# Pulse broadening in an inverter chain: limits and scaling

### Beside the sum: where the signs come from

An edge is represented by the time at which it crosses half the supply voltage. Stage $k$, with its load, delays an edge by $t_{LH}(k)$ when its output rises and by $t_{HL}(k)$ when its output falls. Pulses are taken to swing fully between the rails, and the description applies while every interval between edges exceeds an assumed minimum width $w_{\min}$. The width is $w_0$ at the input and $w_k$ after stage $k$, and $\Delta w_N=w_N-w_0$.

Each stage adds to the width the delay of the trailing edge minus that of the leading edge. A positive pulse (low, high, low) reaches the odd stages as a positive pulse and the even stages as a negative one. The output of an odd stage first falls and then rises, so the width gains $d_k=t_{LH}(k)-t_{HL}(k)$. At an even stage the order is reversed and the gain is $-d_k$. With history-independent delays the $d_k$ are fixed numbers, and

$$\Delta w_N=\sum_{k=1}^{N}(-1)^{k-1}\left[t_{LH}(k)-t_{HL}(k)\right]. \tag{1}$$

For a negative input pulse every term changes sign.

### Beside "pairs cancel": which pairs

Two consecutive stages cancel when their $d_k$ are equal. In a uniform chain all stages and loads are alike, so $d_k=A$, and (1) gives $A$ for odd $N$ and zero for even $N$. The change is bounded by $|A|$ at any length. Under the premises above, steady broadening in a uniform chain therefore requires history-dependent delays.

A repeated pair of unlike stages does accumulate: $d_k=A+(-1)^{k-1}B$ gives $\Delta w_N=NB$ for even $N$, which broadens one polarity and narrows the other. Independent random errors in the $d_k$, of zero mean and standard deviation $\sigma$, add in variance and give a spread $\sigma\sqrt N$ from chain to chain.

### Beside "history": a floating-body model

In a partially depleted silicon-on-insulator transistor the film is thicker than the depletion layer, and here the neutral body beneath that layer has no contact. The model gives each inverter one memory variable $u$ for the state of its two bodies. It relaxes toward the logic level $v$ of the input (0 or 1) with a single time constant:

$$\tau\,\frac{du}{dt}=v-u. \tag{2}$$

The delays are taken to be linear in $u$, read at the moment of the input edge:

$$t_{HL}=t_0-\frac A2+\delta\,u,\qquad t_{LH}=t_0+\frac A2+\delta\,(1-u). \tag{3}$$

An edge is thus slower by $\delta$ when the driving transistor retains the body state of a long on period than when it has settled in the off state.

To fix $\delta$, assume that the n-channel body potential at switching is higher by $\Delta V_B$ after a long off period than after a long on period, with the mirror image for the p-channel device. For a small change of body potential, the body effect shifts the threshold by $(C_d/C_{ox})\Delta V_B$. Here $C_{ox}$ and $C_d=\varepsilon_r\varepsilon_0/W_d$ are the oxide and depletion capacitances per area, and $W_d$ is the depletion width. Take the delay inversely proportional to the gate overdrive $V_{ov}$. To first order in the fractional loss of overdrive $\eta$,

$$\delta=\eta\,t_0,\qquad \eta=\frac{\varepsilon_r\varepsilon_0\,\Delta V_B}{W_d\,C_{ox}V_{ov}}. \tag{4}$$

At fixed load, supply, $W_d$, $C_{ox}$ and $\Delta V_B$, both $t_0$ and $\eta$ vary as $1/V_{ov}$, so $\delta\propto V_{ov}^{-2}$.

For silicon $\varepsilon_r$ = 11.7 (compiled value at 300 K, Ioffe Institute). The assumed device parameters are $W_d$ = 30 nm, $C_{ox}$ = 0.02 F/m², $\Delta V_B$ = 0.1 V, $V_{ov}$ = 0.7 V and $t_0$ = 20 ps. They give $\eta$ = 0.0247 and $\delta$ = 0.493 ps. Also assumed are $\tau$ = 1000 ns, $A$ = 3 ps, $\sigma$ = 2 ps and $w_{\min}$ = 40 ps. The input width is $w_0$ = 100 ps. All numerical results below belong to this model, and $\delta>0$ unless stated otherwise.

### Beside the model: which parameters survive

Set $m=u$ in a stage whose input rests low and $m=1-u$ in one whose input rests high. In both cases $m$ relaxes toward 1 during the pulse and toward 0 outside it. Let $m_l$ and $m_t$ be its values at the leading and trailing edges. By (3), memory delays the leading edge by $\delta m_l$ and the trailing edge by $\delta(1-m_t)$ at either parity. For a positive input pulse,

$$w_k-w_{k-1}=(-1)^{k-1}A+\delta\,(1-m_l-m_t). \tag{5}$$

The memory term carries no alternating sign, and $t_0$ has dropped out except through $\delta$. If the pulses repeat with period $T$, five times remain: $w_0$, $\delta$, $\tau$, $A$ and $T$. They form four independent ratios, so

$$\frac{\Delta w_N}{\delta}=\Phi\!\left(N,\frac{w_0}{\tau},\frac{\delta}{\tau},\frac{A}{\tau},\frac{T}{\tau}\right)$$

for some dimensionless function $\Phi$.

An isolated pulse in a settled chain corresponds to $T/\tau\to\infty$. Then $m_l=0$, equation (2) gives $m_t=1-e^{-w_{k-1}/\tau}$, and

$$w_k-w_{k-1}=(-1)^{k-1}A+\delta\,e^{-w_{k-1}/\tau}. \tag{6}$$

As $\tau\to0$ the memory term vanishes and the cancellation of (1) returns.

### Beside "uniform": frozen memory makes the chain alternate

In the opposite limit, $w_k/\tau\to0$, the pulse leaves $u$ at its resting value, 0 in odd stages and 1 in even stages. Equation (3) then gives $d_k=A+(-1)^{k-1}\delta$. This is the chain of unlike pairs with $B=\delta$, and it broadens by $\delta$ per stage.

A negative pulse starts from the opposite resting pattern, so the sign of $B$ reverses together with the signs in (1). If $S$ is the sum (1) taken over the history-independent parts of the delays, the two polarities give

$$\Delta w_N^{\pm}=N\delta\pm S.$$

Half their sum isolates the memory, and half their difference isolates the fixed asymmetry.

Three crossovers follow. The term $N\delta$ overtakes the parity term at $N_A=|A|/\delta$ and the random spread $\sigma\sqrt N$ at $N_\sigma=\sigma^2/\delta^2$. It equals the input width at $N_w=w_0/\delta$.

### Beside the asymmetry: what is left of it after a pair

Apply (6) to an odd stage entered with width $w$ and then to the next stage. The additive terms $\pm A$ cancel, and the pair adds

$$\delta e^{-w/\tau}\left[1+e^{-(A+\delta e^{-w/\tau})/\tau}\right]=2\delta e^{-w/\tau}\left[1-\frac{A+\delta e^{-w/\tau}}{2\tau}+\dots\right],$$

where the expansion needs $|A|,\delta\ll\tau$. The asymmetry changes the gain per pair by the fraction $-A/2\tau$, of magnitude 1.5 × 10⁻⁶ here. From this point on the chain is uniform with $A=0$.

### Beside "steady": linear growth turns logarithmic

Put $y_k=e^{w_k/\tau}$ and $\kappa=\delta/\tau$. Equation (6) becomes $y_k=y_{k-1}e^{\kappa/y_{k-1}}$. Since $y_{k-1}>1$, Taylor's theorem shows that each step adds $\kappa$ plus a remainder between 0 and $\tfrac12\kappa^2e^{|\kappa|}$. For either sign of $\delta$, therefore,

$$y_0+N\kappa\;\le\;y_N\;\le\;y_0+N\kappa+\tfrac12N\kappa^2e^{|\kappa|}. \tag{7}$$

For $\delta>0$ the lower bound gives

$$\Delta w_N\simeq\tau\ln\!\left(1+\frac{N}{N_\tau}\right),\qquad N_\tau=\frac{\tau}{\delta}\,e^{w_0/\tau}. \tag{8}$$

The upper bound replaces $N$ by $N(1+\rho)$, with $\rho=\tfrac12\kappa e^{\kappa}$. The logarithm is concave, so the result of the recursion exceeds (8) by at most the fraction $\rho$, here 2.5 × 10⁻⁷, at every $N$.

The two regimes of (8) are

$$\Delta w_N\simeq N\delta\,e^{-w_0/\tau}\left(1-\frac{N}{2N_\tau}+\dots\right)\qquad(N\ll N_\tau),$$

$$\Delta w_N\simeq\tau\left(\ln\frac{N}{N_\tau}+\frac{N_\tau}{N}+\dots\right)\qquad(N\gg N_\tau).$$

Growth slows because a wider pulse gives each body more time to settle before the trailing edge. At $N=N_\tau$ the broadening is $\ln2$ times the linear extrapolation. Far beyond that point, each doubling of the chain adds $\tau\ln2$.

The input width has its own crossover. The initial gain $\delta e^{-w_0/\tau}$ falls to $\delta/2$ at $w_0=\tau\ln2$, here 693 ns, and decays exponentially for longer pulses. For $w_N\ll\tau$, expand the exponential in (6) to first order and insert $w_{k-1}\simeq w_0+(k-1)\delta$. The sum over stages gives the leading correction to the frozen limit:

$$\Delta w_N\simeq N\delta\left[1-\frac{w_0+\tfrac12(N-1)\delta}{\tau}\right].$$

For $N$ = 1000 the correction is 0.035 percent.

### Beside the sign of the memory: narrowing

If the settled off state is the slower one, $\delta<0$ and an isolated pulse of either polarity shrinks. For $|\kappa|\ll1$, setting $y_N=e^{w_{\min}/\tau}$ in (7) gives the length at which it reaches the minimum width:

$$N_{\min}\simeq\frac{\tau}{|\delta|}\left(e^{w_0/\tau}-e^{w_{\min}/\tau}\right)=\frac{w_0-w_{\min}}{|\delta|}\left(1+\frac{w_0+w_{\min}}{2\tau}+\dots\right).$$

The expansion needs $w_0\ll\tau$. With the sign of the model's $\delta$ reversed, $N_{\min}$ is 122 stages.

### Beside "isolated": repeated pulses

Let a stage receive pulses of width $w$ and period $T$, and write $p=e^{-w/\tau}$ and $q=e^{-(T-w)/\tau}$. In the periodic state, (2) gives $m_t=1-(1-m_l)p$ and $m_l=q\,m_t$. Hence $m_t=(1-p)/(1-pq)$, and (5) gives a gain $\delta g$ per stage, with

$$g=\frac{p-q}{1-pq}=\frac{\sinh\left[(T-2w)/2\tau\right]}{\sinh(T/2\tau)}. \tag{9}$$

Under a periodic input, each period multiplies a departure from this state by $pq=e^{-T/\tau}$. For $T\ll\tau$ the first stage thus approaches it on a scale of $\tau/T$ pulses.

The gain vanishes at $w=T/2$, where the two edges meet equivalent histories. History dependence is therefore necessary for steady broadening in a uniform chain, but not sufficient.

Expanding (9) for rare pulses, for rapid pulses and for narrow pulses gives

$$g\simeq e^{-w/\tau}-2\sinh(w/\tau)\,e^{-T/\tau}\qquad(T-w\gg\tau),$$

$$g\simeq\left(1-\frac{2w}{T}\right)\left[1-\frac{w(T-w)}{6\tau^2}\right]\qquad(T\ll\tau),$$

$$g\simeq1-\frac{w}{w_*},\qquad w_*=\tau\tanh\frac{T}{2\tau}\qquad(w\ll\tau).$$

The width scale $w_*$ on which the gain falls tends to $\tau$ for rare pulses and to $T/2$ for rapid ones. These two asymptotes cross at $T=2\tau$.

For a train with $T$ = 1 ns, the correction in the square bracket is at most $T^2/24\tau^2$ = 4.2 × 10⁻⁸. At leading order the recursion is linear, $w_k=w_{k-1}+\delta(1-2w_{k-1}/T)$, and each stage multiplies the distance from $T/2$ by $1-2\delta/T$. For $0<2\delta<T$,

$$\Delta w_N=\left(\frac T2-w_0\right)\left[1-\left(1-\frac{2\delta}{T}\right)^{N}\right]. \tag{10}$$

A short chain gives $N\delta\,(1-2w_0/T)\,[1-(N-1)\delta/T+\dots]$. In a long chain the width approaches $T/2$, and the remaining distance decays as $e^{-N/N_T}$ with

$$N_T=-\frac{1}{\ln(1-2\delta/T)}\simeq\frac{T}{2\delta}-\frac12\qquad(\delta\ll T).$$

The relaxation time is absent from (10): a slow body averages the input, so the duty cycle $w/T$ sets the gain.

How long can the chain be before the broadening stops growing in proportion to $N$? The plot compares the frozen limit $N\delta$ with the isolated pulse (8) and the rapid train (10), for $w_0$ = 100 ps, $\delta$ = 0.493 ps, $\tau$ = 1000 ns, $T$ = 1 ns and $A=0$. The train levels off toward $T/2-w_0$ = 400 ps beyond about $N_T$ = 1010 stages, whereas the isolated pulse follows the frozen limit until $N$ nears $N_\tau$ = 2.03 × 10⁶ and then goes on growing logarithmically.

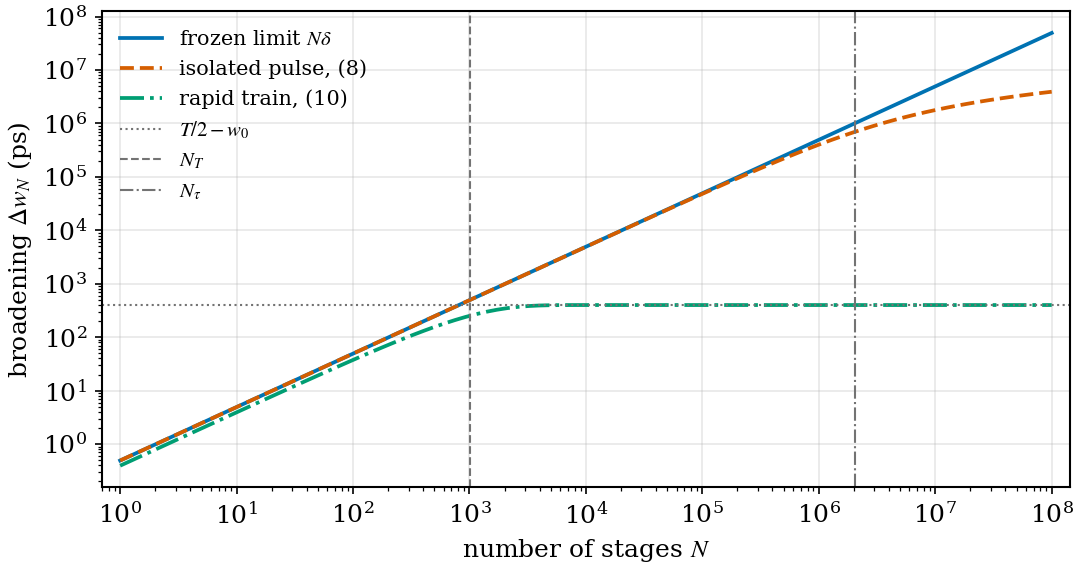

### Beside the formulas: numbers for the model chain

The crossovers lie in the following order.

| Crossover | What happens there | Stages |
|---|---|---|
| $N_A$ | memory overtakes the parity term | 6.08 |
| $N_\sigma$ | memory overtakes random mismatch | 16.4 |
| $N_w$ | an isolated pulse doubles in width | 203 |
| $N_T$ | the rapid train saturates | 1010 |
| $N_\tau$ | isolated growth turns logarithmic | 2.03 × 10⁶ |

For the even lengths below, a uniform chain without memory gives zero. With memory the broadening is:

| $N$ | Frozen limit $N\delta$ (ps) | Isolated pulse, (8) (ps) | Rapid train, (10) (ps) |
|---|---|---|---|
| 10 | 4.933 | 4.933 | 3.929 |
| 100 | 49.33 | 49.32 | 37.60 |
| 1000 | 493.3 | 493.1 | 250.9 |
| 10000 | 4933 | 4920 | 400.0 |

The isolated pulse stays within one percent of the frozen limit throughout the table. In the last row the train is within one percent of its ceiling, $T/2-w_0$ = 400 ps.

### Beside the latch: how the upset rate scales

Let the chain feed a latch with clock period $T_c$. Assume that a transient is stored when it covers a sampling window of length $t_s$, and that its arrival time is uniform over the clock period. The capture probability is then $(w-t_s)/T_c$ for $0\le w-t_s\le T_c$.

Assume also that particle strikes occur at the same rate $\nu$ on each of the $N$ stage outputs, that each produces a width $w_0>t_s$, and that each finds the chain settled. In the frozen limit a transient that crosses $n$ further stages arrives with width $w_0+n\delta$, whatever its polarity. While $w_0+(N-1)\delta-t_s\le T_c$, the upset rate is

$$\Gamma=\frac{\nu}{T_c}\sum_{n=0}^{N-1}(w_0+n\delta-t_s)=\frac{\nu N(w_0-t_s)}{T_c}\left[1+\frac{(N-1)\,\delta}{2(w_0-t_s)}\right].$$

The factor before the bracket is the rate without memory, which is linear in $N$. Memory adds a term proportional to $N(N-1)$, and the two are equal at $N_q=1+2(w_0-t_s)/\delta$.

With an assumed window $t_s$ = 30 ps and a clock period $T_c$ = 1 ns, memory raises the rate by 3.2 percent for $N$ = 10 and by 35 percent for $N$ = 100. It doubles the rate at $N_q$ = 285 stages, where the widest transient still satisfies the condition on $T_c$.